DENSITY-LIMITED ETCH-BACK WINDOW IN TONE INVERSION

Tone inversion by fill: pillars are coated with a fill, the fill is etched back until the pillar tops are exposed, the pillars are removed, and the remaining fill carries the inverted pattern. Two demands compete for the etch depth. Every pillar top must be exposed, and enough fill must remain between the pillars. The spread in pillar density sets how far both can be met at once.

1. Premises and conventions

Heights are measured upward from the floor between the pillars.

P1. The patterned area is divided into finitely many cells, each containing many pillars or none. All pillars have height h and vertical sidewalls. In a cell, pillars occupy the area fraction f, with 0 ≤ f < 1. The smallest and largest values are f_min and f_max, with f_max > 0. The spread is Δ = f_max − f_min.

P2. The fill volume per unit substrate area is v in every cell. It has the dimension of a length, and v > 0. The substrate area includes the area under the pillars.

P3. Within each cell the fill settles to a flat surface at level L(f), without voids. No fill passes between cells.

P4. Etch-back lowers the fill surface by the same vertical depth E ≥ 0 in every cell, until the floor is reached. The rate of descent does not change when the surface passes the pillar tops. The pillars are not etched.

P5. A pillar top counts as exposed when the fill surface is level with it or below it.

"Fill left" means the height H(f) of the fill surface above the floor after etch-back. The corresponding volume per unit substrate area is (1 − f)H when H ≤ h.

2. Level before etch-back

Below height h the fill can occupy the area fraction 1 − f. Above h it occupies the whole area.

Case A, pillars covered (L ≥ h). Adding the two volumes gives

v = (1 − f)h + (L − h) = L − fh,

so

L = v + fh.    (1)

The condition L ≥ h then reads v ≥ (1 − f)h.

Case B, pillars protruding (L < h). All the fill lies between the pillars:

v = (1 − f)L,

so

L = v/(1 − f).    (2)

The condition L < h then reads v < (1 − f)h.

The two conditions exclude each other and together cover every v. Each cell therefore has one definite level.

Comparison of the two expressions:

v/(1 − f) − (v + fh) = [f/(1 − f)] [v − (1 − f)h].    (3)

In case B the last bracket is negative, so the true level v/(1 − f) is at most v + fh, with equality at f = 0. In case A the true level equals v + fh. Hence, for every v,

L(f) ≤ v + fh.    (4)

Dependence on density: at fixed v, the slope dL/df is h in case A and v/(1 − f)² in case B. Both are positive. The expressions agree at the changeover v = (1 − f)h, where both give L = h. So L rises with f throughout: the densest cell has the highest fill surface and the sparsest cell the lowest.

3. Depth needed to expose every top

In the densest cell, exposure requires L(f_max) − E ≤ h.

If that cell is covered, (1) turns this into

E ≥ v − (1 − f_max)h.    (5)

If its pillars protrude, v < (1 − f_max)h. The right side of (5) is then negative, and (5) follows from E ≥ 0. Thus (5) is necessary for every v.

It is also sufficient. If the densest cell is covered, (5) brings its surface down to h or below. Every other cell starts no higher and is lowered by the same depth, so its tops are exposed too. If the pillars of the densest cell protrude, all surfaces start below h and no etching is needed.

4. Bound on the fill left in the sparsest cell

Before the floor is reached, H(f_min) = L(f_min) − E. Apply (4) to the first term and (5) to the second:

H(f_min) ≤ (v + f_min h) − [v − (1 − f_max)h].

The volume v cancels:

H(f_min) ≤ h(1 − f_max + f_min) = h(1 − Δ).    (6)

If the floor has been reached, H = 0. Since Δ < 1, the right side of (6) is positive and the bound still holds.

The bound is attained. Choose v ≥ (1 − f_min)h, so that every cell is covered, and etch to the smallest depth allowed by (5). Both inequalities used above become equalities. In this situation a cell of density f keeps

H(f) = h(1 − f_max + f),    (7)

which runs from h(1 − Δ) in the sparsest cell to h in the densest.

Consequences:
- With all cells covered, a thicker coat leaves the bound unchanged. Each added unit of v raises every surface by one unit and requires one more unit of etch depth.
- The difference f_max − f_min sets the loss of height. The mean density does not enter.
- If the area includes a cell without pillars, f_min = 0 and the bound becomes h(1 − f_max).

5. The etch-back window

Let the later pattern transfer require a fill height of at least r in every cell, with 0 < r ≤ h. Since L rises with f and all surfaces descend equally, the sparsest cell decides: L(f_min) − E ≥ r.

Take all cells covered, v ≥ (1 − f_min)h. The permitted depths are E_lo ≤ E ≤ E_hi, with

E_lo = v − (1 − f_max)h,    (8)
E_hi = v + f_min h − r.    (9)

Here E_lo ≥ 0, because v ≥ (1 − f_min)h ≥ (1 − f_max)h. The width of the window is

W = E_hi − E_lo = h(1 − Δ) − r.    (10)

A permitted depth exists if and only if W ≥ 0, that is,

Δ ≤ 1 − r/h.    (11)

This is a design rule for the density spread. At W = 0 a single depth remains.

6. Thinner coats

Let W(v) denote the upper depth limit minus the lower one. A negative value means that no depth meets both demands.

Range (1 − f_max)h ≤ v < (1 − f_min)h: the densest cell is covered and the sparsest protrudes. The lower limit is still (8). The upper limit is v/(1 − f_min) − r. Therefore

W(v) = (1 − f_max)h + v f_min/(1 − f_min) − r.    (12)

Subtracting (12) from (10) gives the width lost by underfilling:

f_min [h − v/(1 − f_min)] ≥ 0.    (13)

Range v < (1 − f_max)h: all pillars protrude and the lower limit is E = 0. Therefore

W(v) = v/(1 − f_min) − r.    (14)

Expressions (14) and (12) agree at v = (1 − f_max)h, and (12) and (10) agree at v = (1 − f_min)h. The slopes of W(v) in the three ranges, from thin to thick, are 1/(1 − f_min), f_min/(1 − f_min) and 0. None is negative, so W(v) never falls as the coat thickens. It has reached its largest value, (10), at

v_full = (1 − f_min)h.    (15)

7. Tolerance to a common depth error

Take v ≥ v_full and W > 0, and aim at the middle of the window:

E_c = (E_lo + E_hi)/2 = v − [h(1 − f_max − f_min) + r]/2.    (16)

Let the actual depth be E = E_c(1 + η), with the same relative error η in every cell. It stays in the window if and only if |η|E_c ≤ W/2, so

|η| ≤ η_max = W/(2E_c).    (17)

For v ≥ v_full the width W is fixed, while E_c grows by the same amount as v. Extra coat thickness therefore leaves the absolute window unchanged and reduces the relative tolerance.

8. Numerical illustration: uniform memory pillar array

Consider a model memory array with pillars at a constant density of 30 percent. Every cell considered lies inside the array, so f_min = f_max = f = 0.30 and Δ = 0. The pillar height is h = 120 nm. The assumed fill volume per area is v = 110 nm, and the assumed fill height required for pattern transfer is r = 80 nm.

Coverage. By (15), covering the pillars takes v_full = (1 − f)h = 84 nm. The chosen v is larger, so (1) applies:

L = v + fh = 146 nm.

Bound. With Δ = 0, (6) gives

H ≤ h(1 − f + f) = h = 120 nm.

Constant density costs no fill height: all tops are reached at the same depth, with the fill flush to them.

Window. From (8), (9) and (10):

E_lo = v − (1 − f)h = 26 nm
E_hi = v + fh − r = 66 nm
W = h − r = 40 nm

Volume check at E_lo. The etch has removed a layer of thickness E_lo lying entirely above the pillars, hence a volume per area of 26 nm. Between the pillars (1 − f)h = 84 nm remains. The sum is 110 nm, equal to v.

Target. The middle of the window is E_c = 46 nm. It leaves a fill height of L − E_c = 100 nm, which lies between r and h. By (17), the permitted common depth error is ±43.5 percent of E_c.

For this model array the density term vanishes, and the etch-back window equals the pillar height minus the required fill height.

The window widens as the coat thickens and then levels off, at 40 nm for uniform density but at only 4 nm if the area also includes a cell without pillars. Plotted is the width W(v) of Section 6 for f_min = 0.30, 0.15 and 0, with f_max = 0.30, h = 120 nm and r = 80 nm held fixed. Where a curve lies below zero, no etch depth meets both demands.

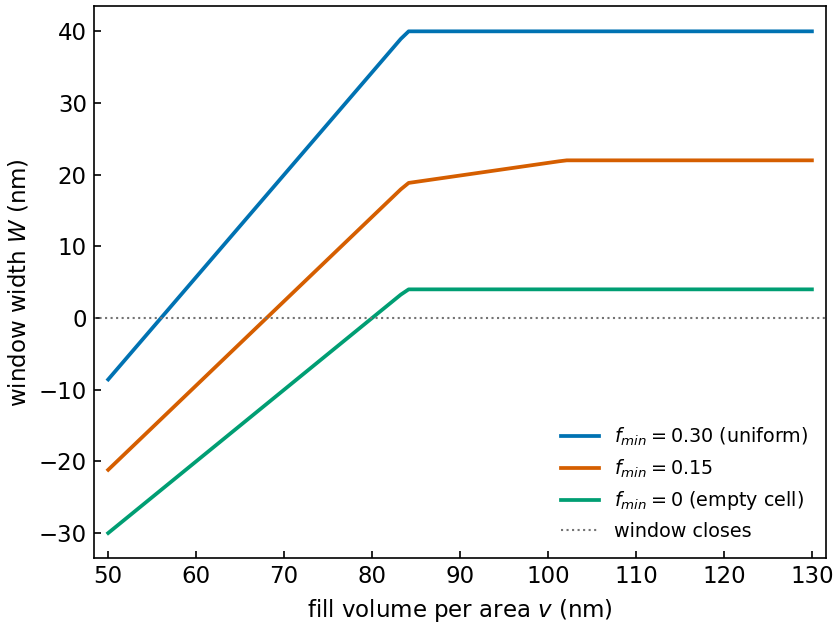

